Finite drying time of a spinning film: the one-cell model

A wafer turns at 2000 revolutions per minute under dry nitrogen at 25 °C and carries a film of water. The smallest model of this film has one degree of freedom, the thickness h(t) of a single disc-shaped cell. It gives the drying time in closed form, and the time stays finite however thick the film is at the start.

Premises

The liquid is Newtonian with constant kinematic viscosity ν. In the frame of the wafer, viscous stress balances the centrifugal force. Liquid inertia, the Coriolis force, gravity, surface tension and gas shear are left out. The liquid does not slip on the wafer. Evaporation lowers the surface at a constant speed e > 0 until h = 0. The angular speed is ω, r is the distance from the axis and z the height above the wafer.

The cell and its equation

The radial velocity u obeys ν ∂²u/∂z² = −ω²r, with u = 0 at z = 0 and ∂u/∂z = 0 at z = h. Hence

u = (ω²r/ν)(hz − z²/2).

Integration over z from 0 to h gives the volume flux per unit length of circumference,

q = ω²r h³/(3ν).

Take a disc of radius R, centred on the axis, with uniform thickness h. Its volume balance is

πR² dh/dt = −2πR q(R) − πR² e.

Division by πR² gives

dh/dt = −a h³ − e,  a = 2ω²/(3ν).

R has cancelled. Every concentric disc therefore thins at the same rate, and a uniform film stays uniform.

Closed solution

The two thinning rates are equal at the thickness h* = (e/a)^(1/3). With x = h₀/h*, the time from the initial thickness h₀ to h = 0 is

t(h₀) = ∫₀^h₀ dh/(a h³ + e) = (h*/e) G(x),  G(x) = ∫₀^x ds/(1 + s³).

Partial fractions give

1/(1 + s³) = 1/[3(1 + s)] + (2 − s)/[3(1 − s + s²)],

and therefore

G(x) = (1/6) ln[(1 + x)²/(1 − x + x²)] + (1/√3){arctan[(2x − 1)/√3] + π/6}.

As x → ∞ the logarithm tends to zero and the arctangent to π/2, so G → 2π/(3√3). Since h*/e = 1/(a e²)^(1/3), the limit of the drying time is

t_max = 2π/[3√3 a^(1/3) e^(2/3)].

The integrand is positive, so t(h₀) < t_max for every finite h₀. The bound is approached but not reached. The gap follows from 1/(1 + s³) < 1/s³ for s > 0:

0 < t_max − t(h₀) < 1/(2a h₀²).

Both loss terms are needed. With a = 0 the drying time is h₀/e, which grows without bound as h₀ grows. With e = 0 the solution is h = h₀/√(1 + 2a h₀² t), which is positive at every finite time.

Numbers

The model film has an assumed kinematic viscosity of 0.9 mm²/s and an assumed evaporation speed of 1000 nm/s. The times below belong to this model. The rotation speed gives ω = 209 rad/s, and then h* = 3.13 μm and t_max = 3.7894 s.

h₀ (μm) | t(h₀) (s) | t_max − t(h₀) (s) | 1/(2a h₀²) (s)
3 | 2.5497 | 1.24 | 1.71
10 | 3.6374 | 0.152 | 0.154
30 | 3.7723 | 0.0171 | 0.0171
100 | 3.7879 | 0.00154 | 0.00154

In each row the gap is positive and smaller than the bound in the last column.

The plot below shows the drying time against the initial thickness h₀ on logarithmic axes, at 2000 revolutions per minute with ν = 0.9 mm²/s and e = 1000 nm/s, together with the time h₀/e for evaporation alone. Well below h* the two curves nearly coincide. Well above h* the drying time of the spinning film levels off at t_max, while h₀/e keeps growing.

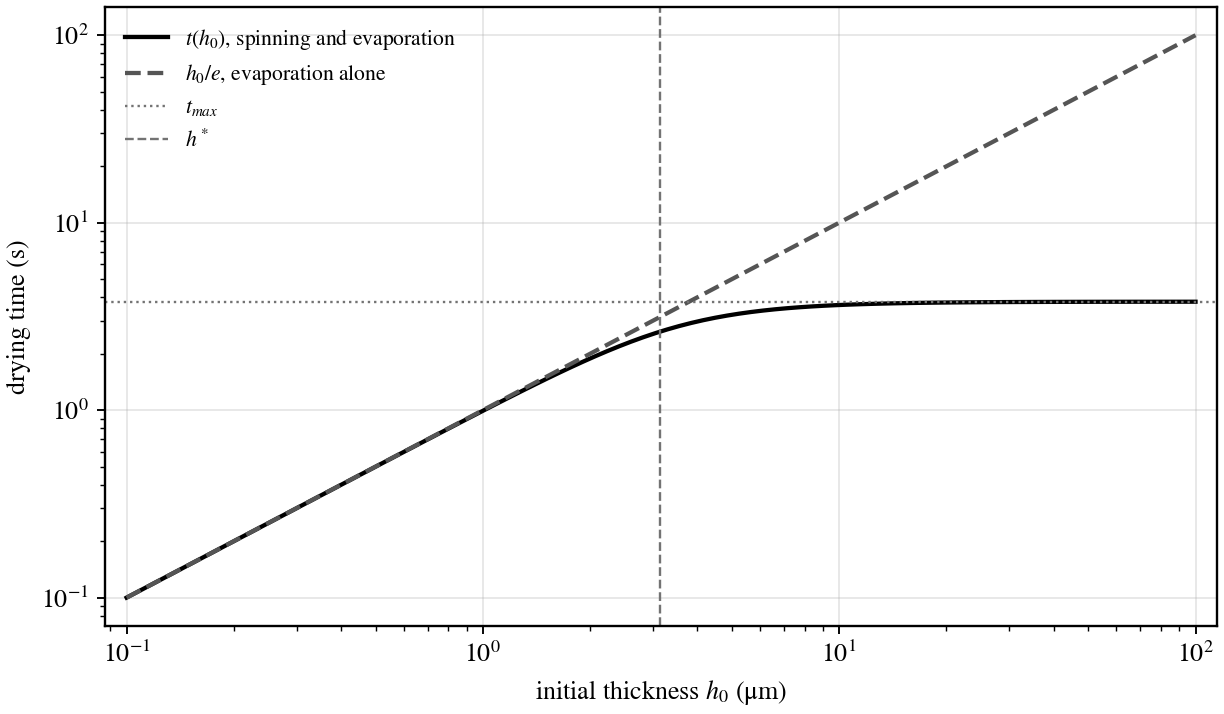

Comparison with a film of any radial profile

Let the initial thickness now depend on r, with largest value H₀, and let the solution h(r,t) be smooth wherever the film is wet. Local volume conservation reads

∂h/∂t + (1/r) ∂(rq)/∂r = −e.

Inserting q and carrying out the derivative gives

∂h/∂t + (ω²r h²/ν) ∂h/∂r = −a h³ − e.

Along a path with dr/dt = ω²r h²/ν, the thickness thus obeys dh/dt = −a h³ − e, the equation of the single cell.

Suppose the film is still wet at some point (r,t). Followed backwards in time, the path through this point runs inward without crossing the axis, and h increases along it. The path therefore stays in the wet region and reaches t = 0 at some thickness h_i ≤ H₀. The elapsed time is the integral of dh/(a h³ + e) from h to h_i, so

t < t(h_i) ≤ t(H₀) < t_max.

The whole wafer is dry no later than t(H₀). A uniform film of thickness H₀ takes exactly this time, so the one-cell model gives the longest drying time among all such profiles with the same largest thickness. The general bound t_max is the limit of the one-cell result as H₀ → ∞.

Because a is proportional to ω²/ν, t_max is proportional to ν^(1/3) ω^(−2/3) e^(−2/3). At fixed ν and e, doubling the rotation speed multiplies t_max by 0.630.